\section*{Do the torques add in a double-reference junction, and what limits the gain?}

\textbf{Question.} My double-MgO CoFeB junction has identical barriers, antiparallel references and $P=0.6$. At constant current, why do both switching directions need the same current, what happens to the readout, and how does this scale?

\textbf{Answer.} Take a macrospin with energy $E_b\sin^2\theta$, references along its easy axis, no field and no field-like torque. Let $P$ be independent of bias, and let the free layer absorb transverse spin and hold no spin accumulation. Here $e>0$, and $\theta$ is measured from reference 1.

\textbf{Torque addition.} For a symmetric barrier at angle $\varphi$, Slonczewski's law gives the current $GV(1+P^2\cos\varphi)$ and the torque $(\hbar/2e)GVP\sin\varphi$. Their ratio sets the efficiency $P/(1+P^2\cos\varphi)$. The torque points toward the reference that electrons leave and away from the one they enter. With antiparallel references the two torques therefore add:
\begin{equation}
\eta(\theta)=\frac{P}{1+P^2\cos\theta}+\frac{P}{1-P^2\cos\theta}=\frac{2P}{1-P^4\cos^2\theta}.
\end{equation}
This is even in $\cos\theta$, so reversing the current gives the same threshold from the opposite state. At both collinear states $\eta=2P/(1-P^4)$.

\textbf{Dimensional analysis.} Let $\mu$ be the moment, $\gamma$ the gyromagnetic ratio and $\alpha$ the Gilbert damping. For a current of magnitude $I$ driving the moment away from $\theta=0$,
\begin{equation}
(1+\alpha^2)\dot\theta=\frac{\gamma}{\mu}\left[\frac{\hbar I}{2e}\eta(\theta)-2\alpha E_b\cos\theta\right]\sin\theta .
\end{equation}
Setting the bracket to zero removes $\gamma/\mu$ and leaves the scale $I_0=4e\alpha E_b/\hbar$. Thresholds are linear in $\alpha$ and $E_b$, so neither parameter has a crossover.

\textbf{Scaling with $P$.} With $c=\cos\theta$, full reversal requires $I/I_0$ to exceed $c(1-P^4c^2)/(2P)$ for all $0\le c\le1$. The maximum gives
\begin{equation}
\frac{I_{\rm sw}}{I_0}=
\begin{cases}
\dfrac{1}{2P}-\dfrac{P^3}{2}, & P\le 3^{-1/4},\\
\dfrac{1}{3\sqrt3\,P^3}, & P\ge 3^{-1/4}.
\end{cases}
\end{equation}
The crossover is at $P=0.760$. Below it, instability of the collinear state leads to full reversal. Above it, instability starts at the lower current $I_0(1-P^4)/(2P)$, but the motion first stops on a precession cone. For $\delta=1-P\to0$ the onset vanishes as $I_0(2\delta-\delta^2)$, whereas $I_{\rm sw}\to I_0(1+3\delta)/(3\sqrt3)$ stays finite.

The current for full reversal is compared with that for the onset of collinear instability in the plot against $P$, where the unit $I_0$ absorbs $\alpha$ and $E_b$. The two curves coincide up to $P=0.760$ and then separate. Between them the moment stops on a precession cone, and this current window widens as $P$ approaches 1.

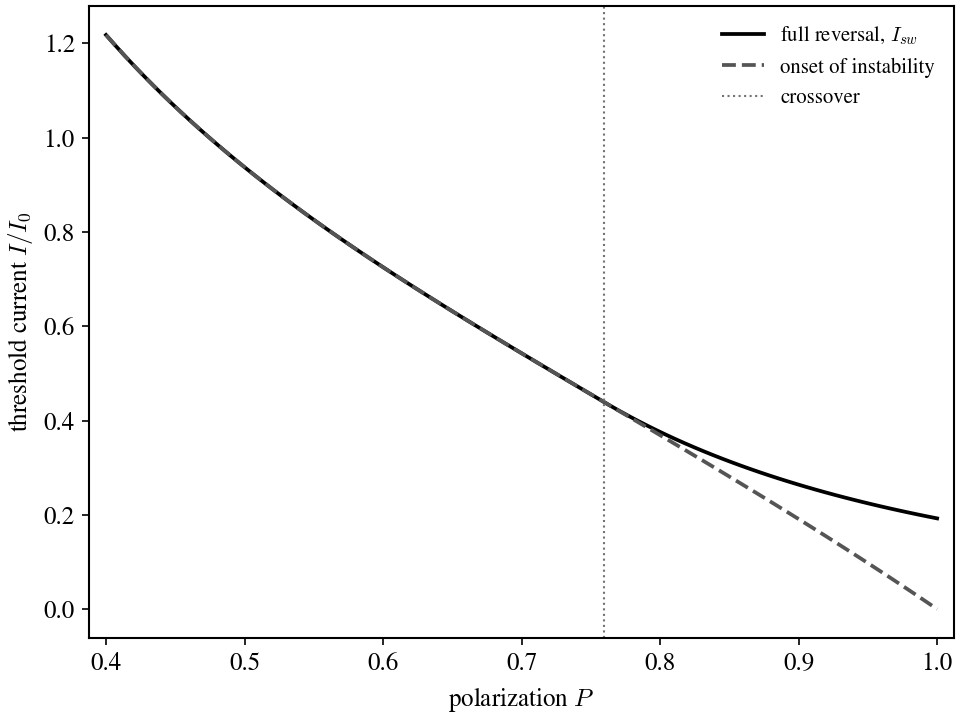

\textbf{Readout.} Let the barriers have resistances $r_1,r_2$ at $\theta=\pi/2$, with $\rho=r_2/r_1$ and equal $P$. Adding them in series gives
\begin{equation}
Q=\frac{2(R_\pi-R_0)}{R_\pi+R_0}=2P^2\,\frac{1-\rho}{1+\rho}.
\end{equation}
Identical barriers give $Q=0$. Near $\rho=1$, $Q\simeq-P^2(\rho-1)$. For small $\rho$, $Q\simeq2P^2(1-2\rho)$; for large $\rho$, $Q\simeq-2P^2(1-2/\rho)$. Half the limiting magnitude is reached at $\rho=1/3$ and $3$. At fixed current $\eta$ does not contain $\rho$, so this mismatch restores readout and keeps switching symmetric.

\textbf{Numbers.} Assume $\alpha=0.01$ and $E_b=60\,k_BT$ at $300$ K. For $P=0.6$, below the crossover:

\begin{itemize}
\item The collinear efficiency is $1.38$, and $I_{\rm sw}=11.0\,\mu\mathrm{A}$ in both directions.
\item The $P^4$ correction lowers the small-$P$ current by $13.0\%$.
\item One barrier alone needs $34.2\,\mu\mathrm{A}$ from the parallel state and $16.1\,\mu\mathrm{A}$ from the antiparallel state.
\item An assumed $\rho=0.5$ gives $Q=0.240$.
\end{itemize}